# Appendix A. Limits and scaling of the two-electron Bethe logarithm

## A.1 Definition and dimensional analysis

Two electrons are bound to a fixed point nucleus of charge $Z$ by the nonrelativistic Coulomb Hamiltonian. Hartree atomic units are used, with $E_h=2\,\mathrm{Ry}$. For a bound state $\psi$ of energy $E$, and with $\mathbf P=\mathbf p_1+\mathbf p_2$, the Bethe logarithm is

$$\ln\frac{k_0}{\mathrm{Ry}}=\frac{\sum_j|\langle j|\mathbf P|\psi\rangle|^2(E_j-E)\ln(|E_j-E|/\mathrm{Ry})}{\sum_j|\langle j|\mathbf P|\psi\rangle|^2(E_j-E)},\tag{1}$$

where the sums include the continuum. The Hamiltonian contains one energy, $E_h$, and one pure number, $Z$, so $k_0/\mathrm{Ry}$ is independent of the fine-structure constant $\alpha$.

Measuring lengths in $a_0/Z$ and energies in $Z^2E_h$ turns the Hamiltonian into

$$h=h_0+\lambda v,\qquad h_0=\sum_{i=1}^2\left(\frac{p_i^2}{2}-\frac1{r_i}\right),\qquad v=\frac1{r_{12}},\qquad\lambda=\frac1Z .$$

Let $e$ be the scaled eigenvalue and $\epsilon$ a scaled excitation energy. With $g(\epsilon)=\epsilon\ln|2\epsilon|$ and $g(0)=0$, Eq. (1) becomes

$$\ln\frac{k_0}{\mathrm{Ry}}=2\ln Z+B(\lambda),\qquad B=\frac{\langle\psi|\mathbf P\cdot g(h-e)\,\mathbf P|\psi\rangle}{D}.\tag{2}$$

Because $\mathbf P$ commutes with $v$, the denominator is a contact density:

$$D=\tfrac12\langle[\mathbf P,\cdot\,[h,\mathbf P]]\rangle=2\pi\langle\delta(\mathbf r_1)+\delta(\mathbf r_2)\rangle.\tag{3}$$

## A.2 The limit of large Z

For a hydrogen orbital $nl$, define the weights and their logarithmic sum

$$u_j=\frac{n^3}{2}|\langle j|\mathbf p|nl\rangle|^2\epsilon_j,\qquad\beta_{nl}=\sum_ju_j\ln|2\epsilon_j|.\tag{4}$$

The density at the nucleus is $\delta_{l0}/\pi n^3$, so the one-electron form of Eq. (3) gives $\sum_ju_j=\delta_{l0}$.

At $\lambda=0$ a $1s\,nl$ state with $n\ge2$ is $(|ab\rangle\pm|ba\rangle)/\sqrt2$, where $a=1s$, $b=nl$, and the upper sign belongs to the singlet. Each term of $\mathbf P$ changes one orbital, and $\langle a|\mathbf p|a\rangle=\langle b|\mathbf p|b\rangle=0$ by parity. The numerator of $B$ is therefore

$$2\beta_{1s}+\frac{2\beta_{nl}}{n^3}\pm|\langle a|\mathbf p|b\rangle|^2\,[g(e_b-e_a)+g(e_a-e_b)],$$

with orbital energies $e_a$ and $e_b$. The exchange bracket vanishes because $g$ is odd. Dividing by $D_0=2(1+\delta_{l0}/n^3)$ gives, for either spin,

$$B_0=\lim_{Z\to\infty}\ln\frac{k_0}{Z^2\,\mathrm{Ry}}=\frac{\beta_{1s}+\beta_{nl}/n^3}{1+\delta_{l0}/n^3}.\tag{5}$$

The product state $1s^2$ gives $B_0=\beta_{1s}$, which is Eq. (5) at $n=1$.

## A.3 Hydrogenic constants and the high-energy tail

Put $x=2\epsilon$. Gordon's hydrogenic dipole integrals give the weight of a bound shell $\nu\ne n$ and of the continuum at momentum $\kappa$:

$$u_\nu=\frac{A(x)}{\nu^3}\left|\frac{\nu-n}{\nu+n}\right|^{2\nu},\qquad x=\frac1{n^2}-\frac1{\nu^2},$$

$$\frac{du}{d\kappa}=\kappa A(x)\,\frac{\exp[-(4/\kappa)\arctan n\kappa]}{1-e^{-2\pi/\kappa}},\qquad x=\frac1{n^2}+\kappa^2 .$$

Summing and integrating in Eq. (4) yields the following constants.

| Orbital | $A(x)$ | $\beta_{nl}$ |
|---|---|---|
| $1s$ | $16/x^2$ | 2.98413 |
| $2s$ | $16/x^2+12/x^3$ | 2.81177 |
| $2p$ | $4/x^3+8/(3x^4)$ | -0.03002 |

At large $\kappa$ the exponential in the numerator is $1-2\pi/\kappa+\dots$, and the reciprocal of the denominator is $(\kappa/2\pi)(1+\pi/\kappa+\dots)$. Both $s$ orbitals thus have $du/d\kappa=(8/\pi\kappa^2)(1-\pi/\kappa+\dots)$. The weight above a large $x$ is

$$W(x)=\frac{8}{\pi\sqrt x}-\frac4x+O(x^{-3/2}),\tag{6}$$

so the logarithmic sums converge.

## A.4 Dependence on the outer shell

Equation (5) can be rearranged to

$$B_0-\beta_{1s}=\frac{\beta_{ns}-\beta_{1s}}{n^3+1}\quad(l=0),\qquad B_0-\beta_{1s}=\frac{\beta_{nl}}{n^3}\quad(l>0).$$

The second $s$ electron carries half the weight at $n=1$, one ninth at $n=2$, and less than one per cent from $n=5$ on. At large $n$ its share is $n^{-3}-n^{-6}+\dots$. Provided $\beta_{nl}$ stays bounded, the departure from the K-shell value is $O(n^{-3})$. For $1s2s$, $B_0$ is 2.96498; for $1s2p$ it is 2.98038.

Now take $Z\to\infty$ at any fixed electron number, for a state that reduces to a single determinant with occupations $q_{nl}$. The Pauli principle removes the transitions between occupied orbitals. These cancel in pairs, again because $g$ is odd, so

$$B_0=\frac{\sum q_{nl}\,\beta_{nl}/n^3}{\sum q_{nl}\,\delta_{l0}/n^3}.$$

For a full K shell and a partly or completely filled L shell,

$$B_0-\beta_{1s}=\frac{q_{2s}(\beta_{2s}-\beta_{1s})+q_{2p}\beta_{2p}}{16+q_{2s}}.$$

Neither term is positive, and the magnitude is greatest for $1s^22s^22p^6$. In this limit $\ln(k_0/\mathrm{Ry})$ of all these ions lies at most 0.0292 below the K-shell value 2.984 $+\,2\ln Z$.

## A.5 Corrections in 1/Z

With $G(\epsilon)=g(\epsilon)-B_0\epsilon$, Eq. (2) reads

$$B-B_0=\frac{\langle\psi|\mathbf P\cdot G(h-e)\,\mathbf P|\psi\rangle}{D}.$$

This numerator vanishes at $\lambda=0$, so the change of $D$ drops out at first order. Assume that the expansions $\psi=\psi_0+\lambda\psi_1+\dots$ and $e=e_0+\lambda e_1+\dots$ may be inserted term by term. In the eigenbasis of $h_0$, the first-order change of $G(h-e)$ is the matrix element of $v-e_1$ times a divided difference of $G$. Hence $B=B_0+c_1/Z+\dots$, with

$$D_0c_1=2\,\mathrm{Re}\langle\psi_1|\mathbf P\cdot G(h_0-e_0)\,\mathbf P|\psi_0\rangle+\sum_{jk}\mathbf P_j^*\cdot\mathbf P_k\,(v_{jk}-e_1\delta_{jk})\,\frac{G(\epsilon_j)-G(\epsilon_k)}{\epsilon_j-\epsilon_k}.\tag{7}$$

Here $\mathbf P_j=\langle j|\mathbf P|\psi_0\rangle$, and the quotient means $G'$ at equal energies. Although $G'$ diverges at $\epsilon=0$, the identity $\mathbf P_j=i\epsilon_j\langle j|\mathbf r_1+\mathbf r_2|\psi_0\rangle$ removes the degenerate levels from the sum. They produce no term in $Z^{-1}\ln Z$.

For $1s2s\,{}^3S$, the degenerate level reached by $\mathbf P$ is $1s2p\,{}^3P$. The first-order energies are direct minus exchange Coulomb integrals:

$$e_1({}^3S)=\frac{17}{81}-\frac{16}{729}=\frac{137}{729},\qquad e_1({}^3P)=\frac{59}{243}-\frac{112}{3^8}.$$

The scaled gap opens as $\epsilon=d/Z$, with $d=e_1({}^3P)-e_1({}^3S)$, which is 0.0378. The squared $2s$–$2p$ dipole element, summed over sublevels, is 27, and $D_0=9/4$. To leading order this level contributes $27\epsilon^2G(\epsilon)/D_0$ to $B-B_0$, that is,

$$\delta B=12\left(\frac dZ\right)^3\left[\ln\frac{2d}{Z}-B_0\right].\tag{8}$$

The degeneracy therefore enters at order $Z^{-3}\ln Z$.

## A.6 Crossovers for the triplet S state

**Small Z.** Through first order the ionisation energy is $Z^2/8-137Z/729$. The repulsion cancels the binding at $Z_b=8e_1({}^3S)$, or 1.50. The ratio $Z_b/Z$ measures the perturbation of the outer electron.

**Fine structure.** The leading Dirac splitting of the $2p$ level, $Z^4\alpha^2/32$, overtakes the electrostatic gap $dZ$ at $Z=(32d/\alpha^2)^{1/3}$, which is 28.3.

**Rest energy.** The limiting mean excitation energy obeys $k_0/m_ec^2=\tfrac12(Z\alpha)^2e^{B_0}$. It reaches the electron rest energy at $Z=\sqrt2\,e^{-B_0/2}/\alpha$, which is 44.0. For $Z\alpha\ll1$, setting $x=2/(Z\alpha)^2$ in Eq. (6) gives the weight above $m_ec^2$:

$$W=\frac{4\sqrt2}{\pi}Z\alpha-2(Z\alpha)^2+\dots\tag{9}$$

The limit (5) is taken within the nonrelativistic Hamiltonian. Its use in an expansion in $Z\alpha$ rests on the two premises $Z\gg Z_b$ and $Z\alpha\ll1$.

The plot below shows these energy scales of $1s2s\,{}^3S$ against $Z$, with $k_0$ taken at $B=B_0$ and the ionisation energy and electrostatic gap taken through first order in the repulsion. At the left edge the ionisation energy falls steeply as $Z$ approaches $Z_b$ = 1.50. The Dirac splitting crosses the gap at $Z$ = 28.3, and $k_0$, which lies far above the ionisation energy throughout, reaches $m_ec^2$ at $Z$ = 44.0.

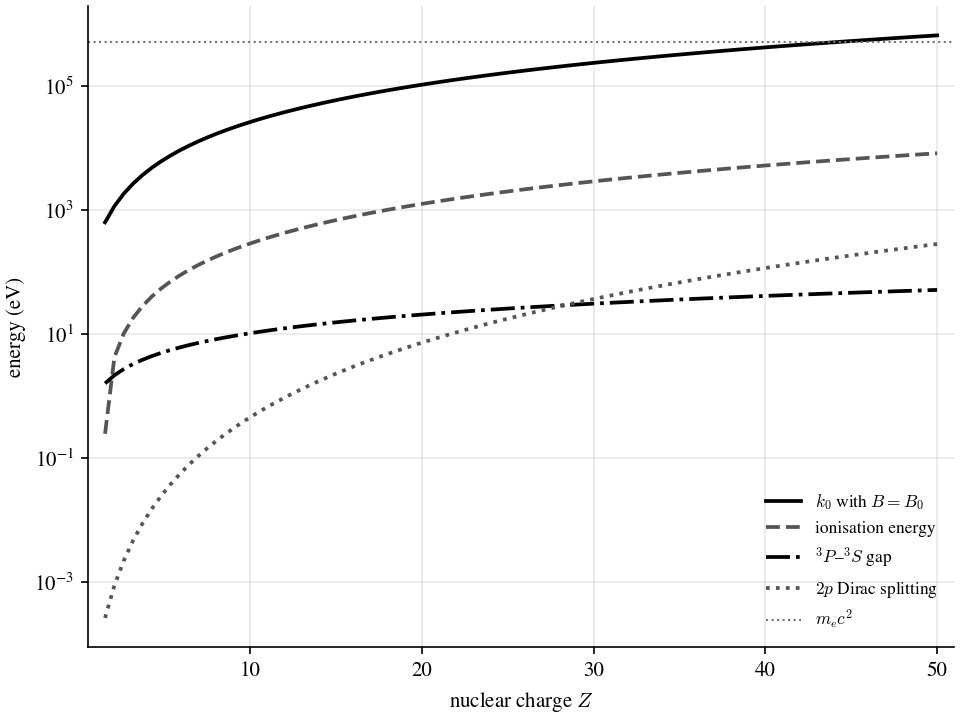

## A.7 Numbers for Be²⁺ 1s2s ³S

For $Z$ = 4, Eq. (5) gives $B_0=(8\beta_{1s}+\beta_{2s})/9$. The entries for $k_0$ use this limit, without the term $c_1/Z$ of Eq. (7).

| Quantity | Value |
|---|---|
| $Z_b/Z$ | 0.376 |
| $Z\alpha$ | 0.0292 |
| $B_0$ | 2.96498 |
| L-shell shift $B_0-\beta_{1s}$ | -0.01915 |
| $\ln(k_0/\mathrm{Ry})=B_0+2\ln Z$ | 5.738 |
| $k_0$ | 4220 eV |
| First-order ${}^3P$–${}^3S$ gap $dZ\,E_h$ | 4.11 eV |
| $\delta B$, Eq. (8) | −7.0 × 10⁻⁵ |
| Weight above $m_ec^2$, Eq. (9) | 5.1 % |

The term $\delta B$ is less than one per cent of the L-shell shift.

For $Z\alpha\ll1$, the electron–nucleus part of the radiative level shift of order $\alpha^3E_h$ is given by the Kabir–Salpeter formula,

$$\Delta E=\frac{2}{3\pi}\alpha^3Z^4D\,\Lambda\,E_h,\qquad\Lambda=\frac{19}{30}-2\ln(Z\alpha)-B .$$

With $B=B_0$, the factor $\Lambda$ for Be²⁺ is 4.736, and the first-order correction adds $-c_1/4$ to it. Replacing $B_0$ by the K-shell constant $\beta_{1s}$ lowers $\Lambda$ by 0.40 %.